# Interface-state density from a constant-capacitance DLTS rate window

A metal–oxide–semiconductor capacitor on n-type semiconductor is pulsed into accumulation, so that its interface states fill with electrons. At time $t=0$ it is switched to depletion, and the states emit. A controller adjusts the gate voltage to hold the capacitance fixed, and the voltage is read at times $t_1$ and $t_2$, with $0<t_1<t_2$. The aim is to convert the voltage difference into an interface-state density.

At each pause, write down your prediction before reading on.

## Premises and conventions

The elementary charge is $q>0$. Charges, densities and capacitances are per unit area unless stated otherwise. The depth of a state at the interface is

$$\eta = E_c-E ,$$

where $E_c$ is the conduction-band edge at the interface. The premises are these.

1. The structure is one-dimensional, the donor density $N_D$ is uniform, and the depletion approximation holds. The oxide charge $Q_f$, referred to the interface, is constant. The semiconductor has no bulk traps.
2. The interface states do not follow the small ac voltage that measures the capacitance.
3. The density of states $D_{it}$, per unit energy and area, is constant for $\eta_b<\eta<\eta_a$ and zero elsewhere. Each state holds at most one electron and has degeneracy factor 1.
4. The capture cross-section $\sigma$ is the same for all these states. The temperature $T$ is constant, and the electrons in the conduction band are nondegenerate.
5. All the states are filled at $t=0$. Afterwards, electron emission is the one process kept. The illustration bounds the effect of electron capture and hole emission; hole capture is excluded by taking the surface to have no free holes.

## Step 1: From emitted charge to gate voltage

Let $n(t)$ be the number of trapped electrons per unit area. Whether a state is of donor or acceptor type, losing one electron raises its charge by $q$. Hence

$$Q_{it}(t)=Q_0-q\,n(t),$$

with $Q_0$ constant.

**Pause.** Electrons leave the interface while the capacitance is held fixed. Does the gate voltage rise or fall?

The capacitance consists of the oxide and the depletion layer in series:

$$\frac1C=\frac1{C_{ox}}+\frac{W}{\varepsilon_s}.$$

Here $W$ is the depletion width and $\varepsilon_s$ the permittivity of the semiconductor. Premise 2 keeps any interface-state capacitance out of this expression. Fixed $C$ therefore means fixed $W$. In depletion of n-type material the semiconductor charge and the surface potential relative to the bulk are

$$Q_s=qN_DW,\qquad \psi_s=-\frac{qN_DW^2}{2\varepsilon_s},$$

so both are fixed as well.

The gate charge balances all the other charges, and the voltage across the oxide is the gate charge divided by $C_{ox}$. With $V_0$ for the constant work-function difference,

$$V_G(t)=V_0+\psi_s-\frac{Q_s+Q_f+Q_{it}(t)}{C_{ox}}.$$

Every term except $Q_{it}$ is constant. Subtracting the readings gives

$$S\equiv V_G(t_1)-V_G(t_2)=\frac{q\,[n(t_1)-n(t_2)]}{C_{ox}} .$$

Since $n$ decreases, $S$ is positive: the gate voltage falls. The interface has become more positive, and a lower gate voltage restores the charge balance at the same $W$. The conversion factor contains $C_{ox}$, and neither $N_D$ nor $W$ appears in it.

## Step 2: The emission rate at each depth

Let the capture coefficient be $c_n=\sigma v_{th}$, with $v_{th}$ the thermal velocity. In equilibrium, detailed balance equates capture into empty states with emission from filled ones:

$$c_n n_s(1-f)=e\,f .$$

Here $n_s$ is the electron density at the surface per unit volume, $f$ the occupancy and $e$ the emission rate. Nondegenerate statistics and the Fermi function give

$$n_s=N_c\,e^{-(E_c-E_F)/kT},\qquad \frac{1-f}{f}=e^{(E-E_F)/kT},$$

where $N_c$ is the effective density of states of the conduction band. The Fermi energy cancels in the product:

$$e(\eta)=\nu\,e^{-\eta/kT},\qquad \nu=\sigma v_{th}N_c .$$

By premise 4, $\nu$ is the same at every depth. This emission rate, a property of the state and the temperature, is used after the switch to depletion.

With emission alone, the occupancy obeys $df/dt=-e f$ and $f(0)=1$. Its solution is $f=e^{-e(\eta)t}$, where the exponent contains the rate $e(\eta)$. To keep the rate distinct from the base of the exponential, write $u=e(\eta)$ from here on, so that $f=\exp(-ut)$.

## Step 3: Which states contribute?

The number of electrons emitted between the readings is

$$n(t_1)-n(t_2)=D_{it}\int_{\eta_b}^{\eta_a} w\,d\eta,\qquad w=\exp(-ut_1)-\exp(-ut_2).$$

**Pause.** What is $w$ for a very fast state, and what is it for a very slow one?

A fast state, with $ut_1\to\infty$, is empty at both readings. A slow state, with $ut_2\to0$, is filled at both. In each case $w\to0$. Between these limits $w$ is positive, and its stationary point follows from

$$\frac{dw}{du}=-t_1\exp(-ut_1)+t_2\exp(-ut_2)=0 .$$

Taking logarithms gives a single solution, which is the maximum:

$$u_p=\frac{\ln(t_2/t_1)}{t_2-t_1}.$$

The two times thus select a band of rates, and through $\eta=kT\ln(\nu/u)$ a band of depths.

## Step 4: Integrate over the states

Change the variable from depth to rate. Since $u=\nu\exp(-\eta/kT)$,

$$d\eta=-kT\,\frac{du}{u}.$$

The deep edge has the smallest rate, $a=\nu\exp(-\eta_a/kT)$, and the shallow edge the largest, $b=\nu\exp(-\eta_b/kT)$. Reversing the limits absorbs the minus sign:

$$n(t_1)-n(t_2)=kT\,D_{it}\,J,\qquad J=\int_a^b\frac{\exp(-ut_1)-\exp(-ut_2)}{u}\,du .$$

**Pause.** The factor $1/u$ is awkward. Can you write the whole integrand as an integral over time?

It is

$$\frac{\exp(-ut_1)-\exp(-ut_2)}{u}=\int_{t_1}^{t_2}\exp(-ut)\,dt .$$

The integrand on the right is positive, so Tonelli's theorem permits the order of integration to be exchanged. The integral over $u$ is then elementary:

$$J=\int_{t_1}^{t_2}dt\int_a^b\exp(-ut)\,du=\int_{t_1}^{t_2}\frac{\exp(-at)-\exp(-bt)}{t}\,dt .$$

Now let the band of states extend far beyond the selected depths on both sides, so that $a\to0$ and $b\to\infty$. The numerator tends to 1 for every $t$ between $t_1$ and $t_2$, and

$$J\to\int_{t_1}^{t_2}\frac{dt}{t}=\ln\frac{t_2}{t_1}.$$

## Step 5: Bound the effect of finite edges

**Pause.** Does a finite band of states give a larger or a smaller signal than this limit?

Subtract the finite integral from its limit:

$$\Delta\equiv\ln\frac{t_2}{t_1}-J=\int_{t_1}^{t_2}\frac{1-\exp(-at)+\exp(-bt)}{t}\,dt .$$

The integrand is positive, so the finite band gives the smaller signal. For an upper bound use $1-\exp(-at)\le at$ and, within the interval, $\exp(-bt)\le\exp(-bt_1)$:

$$0<\Delta\le a(t_2-t_1)+\exp(-bt_1)\ln\frac{t_2}{t_1}.$$

The first term belongs to the deep edge and the second to the shallow edge. The limit therefore applies when $a(t_2-t_1)\ll\ln(t_2/t_1)$ and $bt_1\gg1$.

## Result

Combining Steps 1 and 4 in this limit,

$$\boxed{\,S=|V_G(t_2)-V_G(t_1)|=\frac{q\,kT\,D_{it}}{C_{ox}}\,\ln\frac{t_2}{t_1}\,}$$

and, solved for the density,

$$D_{it}=\frac{C_{ox}\,S}{q\,kT\,\ln(t_2/t_1)} .$$

The energy units of $kT$ and $D_{it}$ must match. If $D_{it}$ is per electronvolt, $kT$ is in electronvolts; if $D_{it}$ is per joule, $kT$ is in joules. In both cases $kT\,D_{it}$ is a number per area, and the single factor $q$ turns it into charge.

**Pause.** Suppose the cross-section is wrong by a factor of ten. What happens to the extracted density?

Nothing happens to it, because $\nu$ has dropped out of the boxed result. The cross-section enters when a depth is assigned to the density, which is the next step.

## Step 6: Assign a depth

A suitable label is the mean depth $\eta_c$ under the weight $w$, with the integrals extended over the full line of $\eta$. Using $\eta/kT=\ln(\nu/u)$ and the same time integral as before,

$$\frac{\eta_c}{kT}\,\ln\frac{t_2}{t_1}=\int_{t_1}^{t_2}dt\int_0^\infty\ln\frac{\nu}{u}\;\exp(-ut)\,du .$$

The exchange of order is allowed by Fubini's theorem, since the integral of the absolute value is finite for $0<t_1<t_2<\infty$. Put $s=ut$ in the inner integral and use $\int_0^\infty \ln s\,\exp(-s)\,ds=-\gamma$, where $\gamma$ is Euler's constant:

$$\int_0^\infty\ln\frac{\nu}{u}\;\exp(-ut)\,du=\frac{\ln(\nu t)+\gamma}{t}.$$

The remaining time integral is

$$\int_{t_1}^{t_2}\frac{\ln(\nu t)+\gamma}{t}\,dt=\frac{\ln^2(\nu t_2)-\ln^2(\nu t_1)}{2}+\gamma\ln\frac{t_2}{t_1}.$$

Factor the difference of squares and divide by $\ln(t_2/t_1)$:

$$\eta_c=kT\left[\ln\!\left(\nu\sqrt{t_1t_2}\right)+\gamma\right].$$

This choice has a useful property. Replace the constant density by a linear one, $D_{it}(\eta)=D_c+D'(\eta-\eta_c)$. The slope term integrates to zero under $w$ by the definition of $\eta_c$. On the full line, the boxed formula then returns $D_c$, the density at $\eta_c$.

**Pause.** Double both $t_1$ and $t_2$. What changes?

The ratio $t_2/t_1$ is unchanged, so a constant density gives the same signal. The mean depth increases by $kT\ln2$.

## Numerical illustration: SiO$_2$ on 4H-SiC after nitric-oxide annealing

Take a model capacitor with an oxide thickness of 50 nm at 300 K, read at $t_1=$ 10 ms and $t_2=$ 100 ms. The following parameters are assumed:

- relative permittivity of the oxide: 3.9;
- density for the annealed interface: $D_{it}=$ 2 × 10¹¹ eV$^{-1}$ cm$^{-2}$;
- depths of the states: from $\eta_b=$ 0.40 eV to $\eta_a=$ 0.75 eV;
- emission prefactor: $\nu=$ 5 × 10¹⁰ s$^{-1}$;
- depth of the Fermi level at the surface during emission: $\Phi=$ 1.2 eV.

**Oxide capacitance.** Dividing the oxide permittivity by the thickness gives $C_{ox}=$ 69.1 nF cm$^{-2}$.

**Signal.** The thermal energy is $kT=$ 25.9 meV and $\ln(t_2/t_1)=$ 2.30. The emitted density is $kT\,D_{it}\ln(t_2/t_1)=$ 1.19 × 10¹⁰ cm$^{-2}$. The boxed formula then gives

$S=$ **27.6 mV**.

**Depth.** The weight peaks at $\eta_p=kT\ln(\nu/u_p)=$ 0.553 eV, and its mean is $\eta_c=$ 0.563 eV. Both lie inside the assumed band of states.

Between the two readings the edge of the filled states moves deeper, and the difference of the two occupancies is the weight $w$, a single peak that falls nearly to zero at both ends of the band. The curves show the occupancies $\exp(-ut_1)$ and $\exp(-ut_2)$ and their difference against depth, from $\eta_b$ to $\eta_a$, with $T=$ 300 K, $t_1=$ 10 ms, $t_2=$ 100 ms and $\nu=$ 5 × 10¹⁰ s$^{-1}$ held fixed. The vertical line marks the mean depth $\eta_c$, slightly to the deep side of the peak.

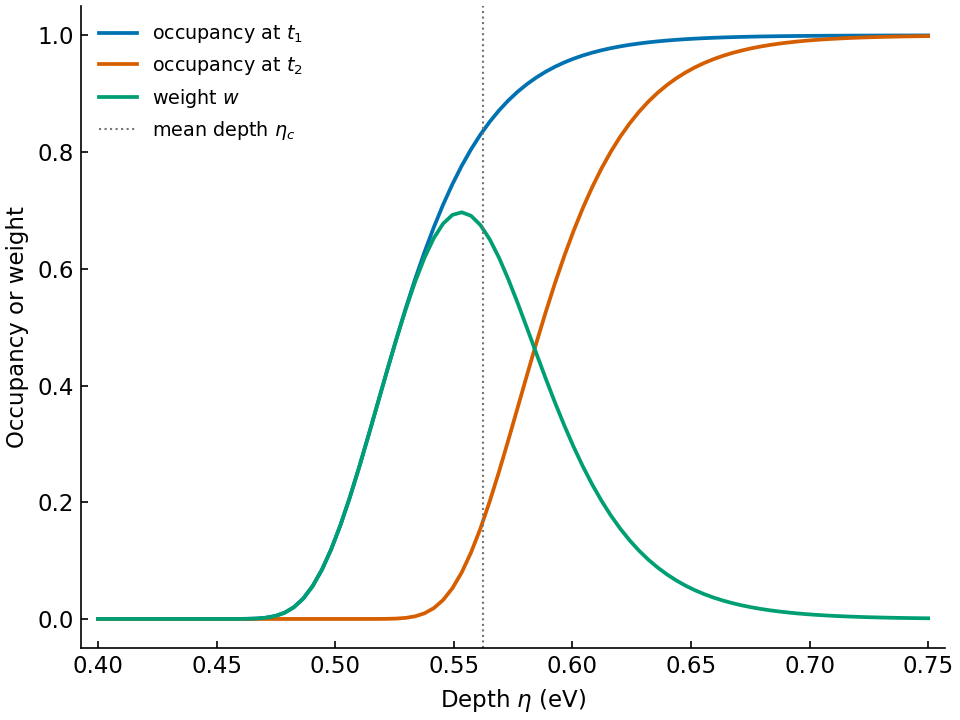

**Finite edges.** Direct integration over the assumed band gives $J=$ 2.3015, compared with the limiting value 2.3026. The finite band lowers the signal by 0.049 percent.

**Omitted processes.** Electron capture occurs at the rate $c_nn_s=\nu\exp(-\Phi/kT)$. Hole emission also puts an electron into a state. Its rate is largest at the deep edge, where the distance to the valence band is $E_g-\eta_a$. The compiled band gap of 4H-SiC is $E_g=$ 3.26 eV (Deguchi, 2016); no temperature is stated for it, and the model uses it at 300 K. The hole-emission prefactor is assumed equal to $\nu$. The sum of the two rates is then at most

$$g=\nu\exp(-\Phi/kT)+\nu\exp[-(E_g-\eta_a)/kT].$$

These processes add at most $g(1-f)\le g$ to $df/dt$. By time $t$ they raise the occupancy by an amount between 0 and $gt$, since emission can only reduce the excess. The difference between the two readings therefore changes by at most $gt_2$ per state. Summed over the band and divided by the emitted density, the relative error is at most

$$\frac{g\,t_2\,(\eta_a-\eta_b)}{kT\ln(t_2/t_1)}=$$

2.0 × 10⁻¹⁰.

For this model interface, the step of 27.6 mV thus corresponds to the assumed density of 2 × 10¹¹ eV$^{-1}$ cm$^{-2}$, assigned to a depth of 0.563 eV below the conduction-band edge.